# Oxide field above a conducting precipitate on the silicon interface

Dear colleague,

A conducting half-spheroid standing on the silicon surface raises the oxide field at its apex from $E_0$ to $E_0/L$, where $L$ is its depolarisation factor along the surface normal. For a hemisphere this is $3E_0$ in the limit of a thick oxide. I derive both results below, then the correction for a gate at finite distance, and finish with a copper silicide hemisphere under your gate oxide.

## Premises and conventions

I use SI units. The silicon surface is the plane $z=0$, with the oxide at $z>0$. The precipitate has height $c$ along $z$ and a circular base of radius $b$, so its surface is the upper half of

$$\frac{\rho^2}{b^2}+\frac{z^2}{c^2}=1 ,$$

where $\rho$ is the distance from the axis. The premises are these.

1. The silicon surface and the precipitate are conductors at one common potential, $\phi=0$.
2. The oxide is uniform, with permittivity $\varepsilon$, and free of charge. Hence $\nabla^2\phi=0$ in it.
3. Far from the precipitate the field is $E_0$ along $+z$. The gate is first taken to be infinitely far away, so that $\phi+E_0z\to0$ at large distance.

These conditions fix $\phi$. The difference of two solutions would be harmonic, zero on the conductors and zero at infinity, and by the maximum principle it would vanish everywhere.

## A family of spheroids

Through each point of the oxide passes one spheroid of the family

$$F(\rho,z,\lambda)\equiv\frac{\rho^2}{b^2+\lambda}+\frac{z^2}{c^2+\lambda}=1 ,\tag{1}$$

where $\lambda$ is the larger root. The precipitate surface is $\lambda=0$, and $\lambda$ grows outwards. Define

$$G=\frac{\rho^2}{(b^2+\lambda)^2}+\frac{z^2}{(c^2+\lambda)^2},\qquad H=\frac{\rho^2}{(b^2+\lambda)^3}+\frac{z^2}{(c^2+\lambda)^3}.$$

Since $\partial F/\partial\lambda=-G$, differentiating (1) once gives

$$\frac{\partial\lambda}{\partial\rho}=\frac{2\rho}{(b^2+\lambda)G},\qquad \frac{\partial\lambda}{\partial z}=\frac{2z}{(c^2+\lambda)G},\qquad |\nabla\lambda|^2=\frac4G .\tag{2}$$

Taking the Laplacian of (1), with $\lambda$ regarded as a function of position, gives four terms:

$$\left(\frac{4}{b^2+\lambda}+\frac{2}{c^2+\lambda}\right)-\frac{8H}{G}+\frac{8H}{G}-G\,\nabla^2\lambda=0 .$$

The first is the Laplacian of $F$ at fixed $\lambda$. The second is the cross term $2\,\nabla(\partial F/\partial\lambda)\cdot\nabla\lambda$, and the third is $(\partial^2F/\partial\lambda^2)|\nabla\lambda|^2$ with $\partial^2F/\partial\lambda^2=2H$. The middle terms cancel, so

$$\nabla^2\lambda=\frac1G\left(\frac{4}{b^2+\lambda}+\frac{2}{c^2+\lambda}\right).\tag{3}$$

## The potential

I look for a disturbance of the form $z f(\lambda)$. With (2) and (3),

$$\nabla^2(zf)=2f'\frac{\partial\lambda}{\partial z}+z\left(f''|\nabla\lambda|^2+f'\nabla^2\lambda\right)
=\frac{4z}{G}\left[f''+f'\left(\frac{1}{b^2+\lambda}+\frac{3/2}{c^2+\lambda}\right)\right].$$

The bracket vanishes when $f'$ is proportional to $(b^2+\lambda)^{-1}(c^2+\lambda)^{-3/2}$. I choose the solution that vanishes at large $\lambda$:

$$f(\lambda)=\int_\lambda^\infty\frac{ds}{(s+b^2)(s+c^2)^{3/2}} .\tag{4}$$

Equation (1) implies $\lambda\ge r^2-\max(b^2,c^2)$, with $r^2=\rho^2+z^2$. Equation (4) gives $f\le\tfrac23\lambda^{-3/2}$. Therefore $zf\to0$ far away, and

$$\phi=-E_0z\left[1-\frac{f(\lambda)}{f(0)}\right]\tag{5}$$

meets every condition. It is harmonic, it vanishes at $z=0$ and at $\lambda=0$, and it tends to $-E_0z$. By uniqueness it is the solution.

## The field on the precipitate

On the surface the bracket in (5) is zero, so its gradient alone contributes:

$$\mathbf E=-\nabla\phi=-E_0z\,\frac{f'(0)}{f(0)}\,\nabla\lambda,\qquad f'(0)=-\frac1{b^2c^3}.$$

The outward unit normal is $\mathbf n=\nabla\lambda/|\nabla\lambda|$. From (2), at $\lambda=0$, its vertical component is $n_z=z/(c^2\sqrt G)$, while $|\nabla\lambda|=2/\sqrt G$. Hence $z|\nabla\lambda|=2c^2n_z$, and the normal field is

$$E_n=\frac{E_0}{L}\,n_z,\qquad L=\frac{b^2c}{2}\int_0^\infty\frac{ds}{(s+b^2)(s+c^2)^{3/2}} .\tag{6}$$

At the apex $n_z=1$. Elsewhere on the precipitate $n_z<1$, so the apex carries its largest surface field:

$$\boxed{E_{\rm apex}=\frac{E_0}{L}}\tag{7}$$

It remains to show that this $L$ is the depolarisation factor. Potential (5) is odd in $z$, so it also describes the complete spheroid in an unbounded oxide. The surface charge density of that spheroid is $\varepsilon E_n=Pn_z$, with $P=\varepsilon E_0/L$. This is the surface charge of a body uniformly polarised along $z$. Inside the conductor the field of this charge must cancel $E_0$, so it equals $-E_0=-LP/\varepsilon$. The coefficient in that relation defines the depolarisation factor.

## How the shape enters

Put $s=c^2\sigma$ in (6):

$$L=\frac12\int_0^\infty\frac{d\sigma}{(1+\sigma)^{3/2}\,(1+\sigma c^2/b^2)} .\tag{8}$$

Thus $L$ depends on the ratio $c/b$ and not on the size. The integrand falls as $c/b$ rises, so a taller shape has a smaller $L$ and a higher apex field. As $c/b\to0$, $L\to1$ and the enhancement disappears.

The plot below shows the apex enhancement $E_{\rm apex}/E_0=1/L$ against $c/b$, with the gate infinitely far away. The curve passes through 3 at the hemisphere, $c/b=1$, and climbs to 13.3 for a precipitate with $c/b=4$.

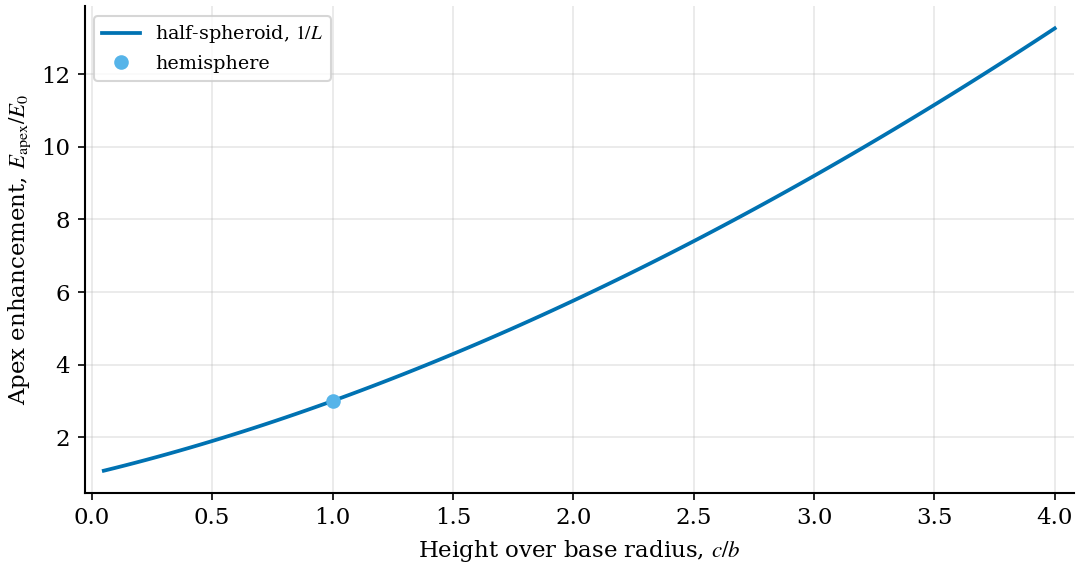

For $c>b$, let $e=\sqrt{1-b^2/c^2}$ and substitute $s+c^2=c^2e^2/u^2$ in (6). The limits $s=0$ and $s=\infty$ become $u=e$ and $u=0$, and

$$L=\frac{1-e^2}{e^3}\int_0^e\frac{u^2\,du}{1-u^2}=\frac{1-e^2}{e^3}\left(\operatorname{artanh}e-e\right).\tag{9}$$

For a hemisphere, $b=c=a$, equation (8) gives

$$L=\frac12\int_0^\infty\frac{d\sigma}{(1+\sigma)^{5/2}}=\frac13,\qquad E_{\rm apex}=3E_0 ,$$

which is also the limit of (9) as $e\to0$. In this case $\lambda+a^2=r^2$ and $f=\tfrac23r^{-3}$, so (5) becomes $\phi=-E_0z(1-a^3/r^3)$. On the axis above the apex the field is

$$E_z=E_0\left(1+\frac{2a^3}{z^3}\right).\tag{10}$$

One radius above the apex, at $z=2a$, the excess over $E_0$ has fallen to one eighth of its apex value.

## A gate at finite distance

Now place a flat gate at $z=d$, with $d>a$, and hold it at $-E_0d$. Here $E_0$ is the voltage drop across the oxide divided by $d$. Write $\phi=-E_0z+\psi$, so that $\psi=0$ on both planes. Odd reflection in the two planes replaces them by a row of equal spheres centred at $z=2nd$, for all integers $n$, each with the same charge pattern. That pattern is odd about the centre plane of its sphere. Each sphere therefore contributes, outside itself,

$$\sum_{l\ \rm odd}A_l\,\frac{P_l(\cos\theta)}{r^{l+1}},$$

with $r$ and $\theta$ measured from its own centre.

To apply $\phi=0$ on the sphere at the origin, I expand the other contributions about that origin. An axisymmetric harmonic function is fixed there by its values on the axis. For odd $l$, the two spheres at $z=\pm D$ contribute on the axis

$$A_l\left[\frac{1}{(D+z)^{l+1}}-\frac{1}{(D-z)^{l+1}}\right]=-2A_l\sum_{k\ \rm odd}\binom{l+k}{k}\frac{z^k}{D^{l+k+1}} .$$

Off the axis, $z^k$ becomes $r^kP_k(\cos\theta)$. I sum over $D=2d,4d,\dots$, which produces the zeta function $\zeta$, and set $B_l=A_l/(E_0a^{l+2})$ and $q=a/(2d)$. The coefficient of each $P_k$ must vanish at $r=a$:

$$B_k-2\sum_{l\ \rm odd}\binom{l+k}{k}\zeta(l+k+1)\,q^{\,l+k+1}B_l=\delta_{k1}.\tag{11}$$

Near the origin sphere the part of $\phi$ proportional to $P_k$ is $A_k\left(r^{-k-1}-r^k/a^{2k+1}\right)$, because it vanishes at $r=a$. Its contribution to the apex field is $(2k+1)A_k/a^{k+2}$. Hence

$$\frac{E_{\rm apex}}{E_0}=\sum_{k\ \rm odd}(2k+1)B_k .\tag{12}$$

For small $q$, (11) gives $B_1=1+4\zeta(3)q^3+O(q^6)$ and $B_3=8\zeta(5)q^5+O(q^8)$, while $B_5=O(q^7)$. With $q=a/(2d)$,

$$\frac{E_{\rm apex}}{E_0}=3+\frac32\,\zeta(3)\left(\frac ad\right)^3+\frac74\,\zeta(5)\left(\frac ad\right)^5+O\!\left(\frac{a^6}{d^6}\right).\tag{13}$$

The factor 3 is therefore the limit $a/d\to0$, and the gate first alters it at third order in $a/d$.

## Your oxide with a copper silicide hemisphere

Take a gate oxide of thickness 20 nm, measured from the flat silicon surface to the flat gate. The silicide precipitate is modelled as a perfect conductor with an assumed radius of 4 nm. The assumed voltage drop across the oxide is 8 V. The background field is

$$E_0=\frac{V_{\rm ox}}{d},$$

which equals 0.400 V/nm.

| Quantity | Value |
|---|---|
| Ratio $a/d$ | 0.20 |
| Apex field for a distant gate, $3E_0$ | 1.200 V/nm |
| Enhancement with the gate included, from (13) | 3.015 |
| Enhancement from (11) and (12), with $l,k\le5$ | 3.015 |
| Apex field with the gate included, from (13) | 1.206 V/nm |

The gate raises the enhancement by 0.50 per cent above 3. In this model the hemisphere therefore puts the oxide at its apex under a field of 1.21 V/nm, while the oxide far from it carries 0.400 V/nm.